# REKS(2,2): from two configurations to six determinants

I want the energy of a two-electron, two-orbital singlet written through energies of single determinants, so that a density functional can be inserted determinant by determinant. Square and rectangular H$_4$ then supply the degenerate and the non-degenerate case.

## Premises and notation

I use Hartree atomic units until the numerical part. The Hamiltonian is spin-free,

$$H=\sum_i h(i)+\sum_{i<j}\frac{1}{r_{ij}}+E_{nn}.$$

The spatial orbitals are real and orthonormal: doubly occupied core orbitals $c$, and two active orbitals $a$ and $b$ that share two electrons. A bar marks spin down. In $|a\bar a|$ and its relatives I write the active part of a normalised determinant; the closed core is understood. In $|b\bar b|$ the orbital $b$ stands where $a$ stood, and $\bar b$ where $\bar a$ stood, which fixes the relative sign.

The integrals are

$$J_{pq}=\iint\frac{p(1)^2\,q(2)^2}{r_{12}}\,d1\,d2,\qquad K_{pq}=\iint\frac{p(1)q(1)\,p(2)q(2)}{r_{12}}\,d1\,d2 .$$

The trial state is

$$\Psi=\sqrt{\tfrac{n_a}{2}}\,|a\bar a|-\sqrt{\tfrac{n_b}{2}}\,|b\bar b|,\qquad n_a+n_b=2,\quad n_a,n_b\ge 0 .$$

The two determinants are orthonormal, so $\langle\Psi|\Psi\rangle=(n_a+n_b)/2=1$. Each is closed-shell and hence a singlet, so $\Psi$ is a singlet too.

A one-electron operator cannot connect determinants that differ in two spin orbitals. The density therefore has no cross term:

$$\rho=2\sum_c c^2+n_a a^2+n_b b^2 .$$

This identifies $n_a$ and $n_b$ as the occupation numbers of the active orbitals.

## Step 1: energy of the two-configuration state

I expand the expectation value and write $E[\cdot]$ for the energy of one determinant:

$$E=\frac{n_a}{2}E[a\bar a]+\frac{n_b}{2}E[b\bar b]-2\sqrt{\frac{n_a}{2}\frac{n_b}{2}}\;\big\langle a\bar a\big|H\big|b\bar b\big\rangle .$$

The determinants in the last bracket differ by the replacements $a\to b$ and $\bar a\to\bar b$. By the Slater–Condon rules only the two-electron operator contributes, with a direct and an exchanged term. The direct term pairs $a$ with $b$ and $\bar a$ with $\bar b$; the spins match and it gives

$$\iint\frac{a(1)b(1)\,a(2)b(2)}{r_{12}}\,d1\,d2=K_{ab}.$$

The exchanged term pairs $a$ with $\bar b$, and vanishes on spin integration. Hence

$$\boxed{E=\frac{n_a}{2}E[a\bar a]+\frac{n_b}{2}E[b\bar b]-\sqrt{n_an_b}\,K_{ab}}\tag{1}$$

The minus sign in $\Psi$ is the one that lowers the energy. With $q=ab$ and its Fourier transform $\tilde q$,

$$K_{ab}=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde q(\mathbf k)|^2\ge 0,$$

and $K_{ab}>0$ unless the product $ab$ vanishes everywhere.

## Step 2: the coupling as a difference of determinant energies

A closed core acts equally on an active electron of either spin. Its field adds $\sum_c(2J_{pc}-K_{pc})$ to the one-electron energy of an active orbital $p$, because both core electrons repel it while one of them has its spin. I define

$$h^c_p=\langle p|h|p\rangle+\sum_c(2J_{pc}-K_{pc}),$$

and let $E_c$ be the energy of the core with $E_{nn}$ included. Then

$$\begin{aligned}
E[a\bar a]&=E_c+2h^c_a+J_{aa},\\
E[b\bar b]&=E_c+2h^c_b+J_{bb},\\
E[a\bar b]&=E_c+h^c_a+h^c_b+J_{ab},\\
E[ab]&=E_c+h^c_a+h^c_b+J_{ab}-K_{ab}.
\end{aligned}$$

The last two lines differ by the exchange between parallel spins:

$$K_{ab}=E[a\bar b]-E[ab].\tag{2}$$

Reversing all spins leaves these energies unchanged, so $E[\bar a b]=E[a\bar b]$ and $E[\bar a\bar b]=E[ab]$. I use this to write (2) symmetrically:

$$K_{ab}=\tfrac12\big(E[a\bar b]+E[\bar a b]\big)-\tfrac12\big(E[ab]+E[\bar a\bar b]\big).$$

## Step 3: six determinants and their weights

I insert this in (1) and put a function $f$ where $\sqrt{n_an_b}$ stood. For $f=\sqrt{n_an_b}$ nothing has changed. The energy is a weighted sum $E=\sum_L w_LE_L$ with

| determinant | weight |
|---|---|
| $a\bar a$ | $n_a/2$ |
| $b\bar b$ | $n_b/2$ |
| $a\bar b$ and $\bar a b$ | $-f/2$ each |
| $ab$ and $\bar a\bar b$ | $+f/2$ each |

Three properties follow from the table.

1. **The weights sum to one.** The last four cancel among themselves and $(n_a+n_b)/2=1$.
2. **The weighted density is that of $\Psi$.** Each of the last four determinants has the active density $a^2+b^2$, so their total contribution is zero. What remains is $n_aa^2+n_bb^2$ plus the core, for every choice of $f$.
3. **The weighted spin density is zero.** The determinants $a\bar b$ and $\bar a b$ carry opposite spin densities with equal weights, and so do $ab$ and $\bar a\bar b$.

For $f>0$ two of the weights are negative. The six-member sum is thus an ensemble in the algebraic sense, not a set of probabilities. The first two members alone, with the non-negative weights $n_a/2$ and $n_b/2$, already form a proper ensemble with the density $\rho$.

## Step 4: inserting a density functional

Up to here $E_L$ was an expectation value of $H$. REKS now *defines* an energy by evaluating each determinant with a Kohn–Sham functional,

$$E_L=T_L+\int v\rho_L+E_H[\rho_L]+E_{xc}[\rho_L^\uparrow,\rho_L^\downarrow]+E_{nn},$$

where $T_L$ is the kinetic energy of determinant $L$, $v$ the nuclear potential and $E_H$ the Hartree energy. I take $E_{xc}$ to be symmetric in its two spin densities. The REKS(2,2) energy is

$$\boxed{E_{\rm REKS}=\frac{n_a}{2}E[a\bar a]+\frac{n_b}{2}E[b\bar b]-f(n_a,n_b)\,\big(E[a\bar b]-E[ab]\big)}\tag{3}$$

The determinants $a\bar b$ and $ab$ occupy the same spatial orbitals and have the same total density. Their kinetic, external and Hartree energies cancel in the bracket. With $\rho_c=2\sum_c c^2$ this leaves

$$E[a\bar b]-E[ab]=E_{xc}\!\left[\tfrac{\rho_c}{2}+a^2,\ \tfrac{\rho_c}{2}+b^2\right]-E_{xc}\!\left[\tfrac{\rho_c}{2}+a^2+b^2,\ \tfrac{\rho_c}{2}\right].$$

As a check I put in the orbital exchange energy $-\frac12\sum_\sigma\sum_{p,q\in\sigma}K_{pq}$ for $E_{xc}$. The first term has $a$ and $b$ in different spin channels, the second has them in the same one. The difference is $+K_{ab}$, in agreement with (2).

## Step 5: the condition on $f$ at equal occupations

At $n_a=n_b=1$ the state can be rewritten in the rotated orbitals

$$r=\frac{a+b}{\sqrt2},\qquad s=\frac{a-b}{\sqrt2}.$$

Determinants are linear in each spin orbital, so

$$\begin{aligned}
|a\bar a|&=\tfrac12\big(|r\bar r|+|r\bar s|+|s\bar r|+|s\bar s|\big),\\
|b\bar b|&=\tfrac12\big(|r\bar r|-|r\bar s|-|s\bar r|+|s\bar s|\big).
\end{aligned}$$

Subtraction gives

$$\Psi=\frac{|a\bar a|-|b\bar b|}{\sqrt2}=\frac{|r\bar s|+|s\bar r|}{\sqrt2},$$

the open-shell singlet of $r$ and $s$. Its two determinants have equal energies and the coupling $K_{rs}$, so with (2) applied to $r,s$

$$E=E[r\bar s]+K_{rs}=2E[r\bar s]-E[rs].\tag{4}$$

By (1) the same state has the energy $\frac12(E[a\bar a]+E[b\bar b])-K_{ab}$. For (3) to reproduce it when the $E_L$ are expectation values and $K_{ab}>0$, I need

$$f(1,1)=1 .$$

Since $n_a+n_b=2$, the point $n_a=n_b$ is this point.

## Step 6: a concrete interpolating function

Let $p=n_an_b$, so that $0\le p\le1$. I choose

$$f=p^{\,s(p)},\qquad s(p)=1-\frac{p+\delta}{2(1+\delta)},\qquad \delta>0,\tag{5}$$

where $s(p)$ is an exponent, unrelated to the orbital $s$. At $p=1$ it equals $\frac12$ and $f=1$, as required. Comparing with the square root,

$$s(p)-\frac12=\frac{1-p}{2(1+\delta)}\quad\Rightarrow\quad f=\sqrt p\;\exp\!\left[\frac{(1-p)\ln p}{2(1+\delta)}\right].$$

The exponent in the bracket is negative for $0<p<1$, so $f<\sqrt p$ there. Near $p=1$ I use $\ln p\approx-(1-p)$ and get

$$f-\sqrt p\approx-\frac{(1-p)^2}{2(1+\delta)} .$$

With $n_a=1+m$ and $n_b=1-m$ one has $1-p=m^2$. The two functions thus separate at fourth order in $m$. Towards $p=0$ the exponent $s(p)$ tends to $(2+\delta)/(2+2\delta)>\frac12$, so $f/\sqrt p\to0$. The choice (5) keeps the two-configuration coupling near equal occupations and suppresses it towards a single determinant.

## Step 7: optimal occupations

I keep the orbitals fixed and set

$$\Delta=E[b\bar b]-E[a\bar a]\ge0,\qquad K=E[a\bar b]-E[ab]>0 .$$

With $n_a=1+m$, $n_b=1-m$, both energies take the form

$$E(m)=\tfrac12\big(E[a\bar a]+E[b\bar b]\big)-\tfrac12 m\Delta-K\,f .$$

**Square-root coupling.** Here $f=\sqrt{1-m^2}$. The vectors $(m,\sqrt{1-m^2})$ and $(\Delta/2,K)$ have the lengths $1$ and $\sqrt{\Delta^2/4+K^2}$, so the Cauchy–Schwarz inequality gives the minimum directly:

$$m=\frac{\Delta/2}{\sqrt{\Delta^2/4+K^2}},\qquad E_{\min}-E[a\bar a]=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+K^2}.\tag{6}$$

**Interpolating coupling.** Since $dp/dm=-2m$, the stationarity condition is

$$\frac{\Delta}{4}=m\,K\,f'(p),\qquad f'(p)=f\left[\frac{s(p)}{p}-\frac{\ln p}{2(1+\delta)}\right].\tag{7}$$

Both terms in the bracket are non-negative for $0<p\le1$ and the first is positive, so $f$ increases with $p$. Two cases follow.

- For $\Delta=0$ the energy depends on $m$ through $-Kf$ alone. Its minimum lies at $p=1$, that is $n_a=n_b=1$.
- For $\Delta>0$ the slope $dE/dm$ is $-\Delta/2$ at $m=0$. For $m\to1$ it tends to $+\infty$, because $f'\ge s(p)\,p^{s(p)-1}$ and $s(p)-1\to-\delta/(2+2\delta)<0$. The minimum lies inside the interval and satisfies (7).

Because $f\le\sqrt p$ and $K>0$, energy (3) with (5) is never below (1) for the same $\Delta$, $K$ and $m$. The same ordering then holds for the two minima.

## Square versus rectangular H$_4$

**Model.** Each atom carries one orbital, and the four orbitals are orthonormal. I number the atoms around the rectangle, with sides 1–2 and 3–4 of length $x$ and sides 2–3 and 4–1 of length $y\ge x$. Hopping acts along the sides with matrix element $-t(\ell)$. Two-electron integrals survive only between site densities and have the value $\gamma(\ell)$:

$$t(\ell)=t_0e^{-(\ell-L)/\lambda},\qquad \gamma(\ell)=\frac{U}{\sqrt{1+(4\pi\varepsilon_0U\ell/e^2)^2}} .$$

These are SI expressions. The assumed parameters are $U=$ 12 eV, $t_0=$ 4 eV, $\lambda=$ 0.8 Å and $\delta=$ 0.4. The square has the side $L=$ 1.2 Å; the rectangle has $x=$ 1.1 Å and $y=$ 1.3 Å. The four sites are equivalent, so site energies and nuclear repulsion shift all determinants of one geometry equally. I quote energies relative to $E[a\bar a]$ at the same geometry, and these shifts drop out.

**Orbitals.** I take the symmetry-adapted combinations

$$c=\tfrac12(1,1,1,1),\quad a=\tfrac12(1,1,-1,-1),\quad b=\tfrac12(1,-1,-1,1).$$

The core $c$ holds two electrons, $a$ and $b$ share the other two. In the rectangle each of the three belongs to its own symmetry species, so this basis leaves them no freedom. In the square I keep the same $a$ and $b$.

**Integrals.** Write $\gamma_x,\gamma_y,\gamma_d$ for the two sides and the diagonal. Every orbital has the weight $\frac14$ on each site, so all $J_{pq}$ equal $\frac14(U+\gamma_x+\gamma_y+\gamma_d)$ and cancel in $\Delta$. The sign patterns of the products give

$$\begin{aligned}
K_{ab}&=\tfrac14(U-\gamma_x-\gamma_y+\gamma_d),\\
K_{ca}&=\tfrac14(U+\gamma_x-\gamma_y-\gamma_d),\\
K_{cb}&=\tfrac14(U-\gamma_x+\gamma_y-\gamma_d).
\end{aligned}$$

The hopping energies of $a$ and $b$ are $-t_x+t_y$ and $+t_x-t_y$. Therefore

$$\Delta=2(h^c_b-h^c_a)=4(t_x-t_y)-2(K_{cb}-K_{ca})=4(t_x-t_y)+\gamma_x-\gamma_y .\tag{8}$$

**Functional.** I evaluate the determinants with orbital exchange and no correlation functional. The $E_L$ are then expectation values of the model Hamiltonian. The square-root coupling gives the best energy of the form (1) for these orbitals, and (5) gives the REKS energy for this functional.

**Square.** Here $x=y$ and $\Delta=0$, so $n_a=n_b=1$ and $f=1$ for either coupling. The energy lies $K_{ab}=$ 0.489 eV below that of the determinant $a\bar a$. Equation (4) confirms it. The rotated orbitals are $r=(1,0,-1,0)/\sqrt2$ and $s=(0,1,0,-1)/\sqrt2$, which share no site. Hence $K_{rs}=0$ and $J_{rs}=\gamma(L)$, while the first route gives $J_{aa}-K_{ab}=\frac12(\gamma_x+\gamma_y)=\gamma(L)$. The core fields agree because $h^c_r+h^c_s=h^c_a+h^c_b$.

**Rectangle.** Equation (8) gives $\Delta=$ 4.72 eV, and $K_{ab}=$ 0.482 eV. I use (6) for the square root and solve (7) numerically for the interpolating function.

| quantity | square | rectangle, $\sqrt{n_an_b}$ | rectangle, $f$ from (5) |
|---|---|---|---|
| $n_b$ | 1 | 0.0202 | 3.30 × 10⁻⁴ |
| coupling function | 1 | 0.200 | 0.00188 |
| energy relative to $E[a\bar a]$ (meV) | −489 | −48.7 | −0.128 |

In the square the two couplings agree, as $f(1,1)=1$ demands. In the rectangle the interpolating function reduces the occupation of $b$ by a factor of 61.3, and the REKS energy lies 48.6 meV above the square-root result. For this model (3) thus keeps the full two-configuration energy at the degeneracy and moves towards the energy of the determinant $a\bar a$ once the square is distorted.

Step 7 is illustrated by the plot of the minimum energy relative to $E[a\bar a]$, in units of $K$, against $\Delta/K$ for both couplings, with $\delta=$ 0.4 held fixed. The curves meet towards $\Delta=0$, the case of the square, and separate as $\Delta/K$ grows. The interpolating function brings the energy close to that of $a\bar a$ well before the marked ratio of the rectangle, 9.79, while the square root still leaves a visible lowering there.

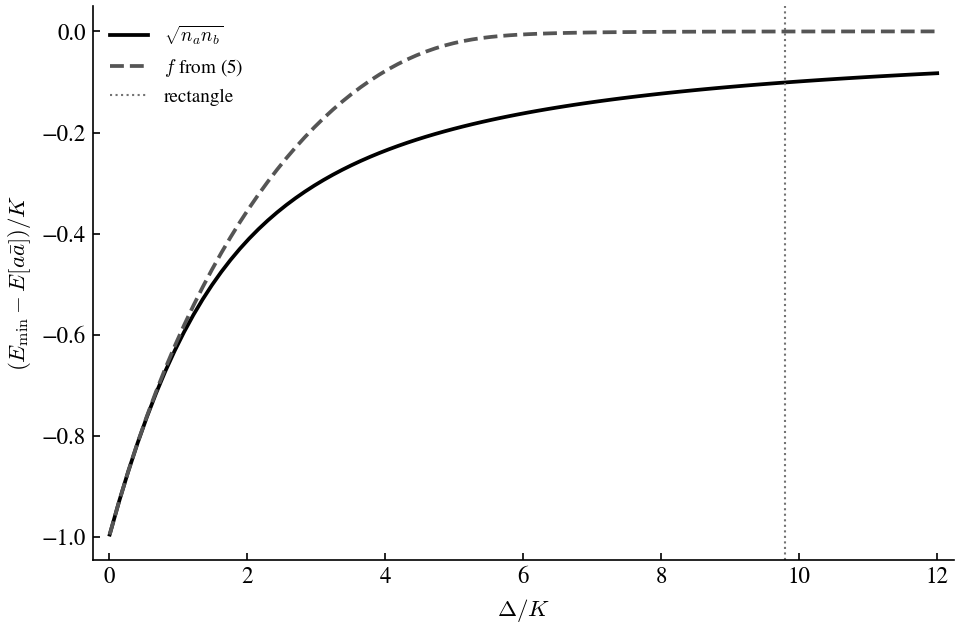

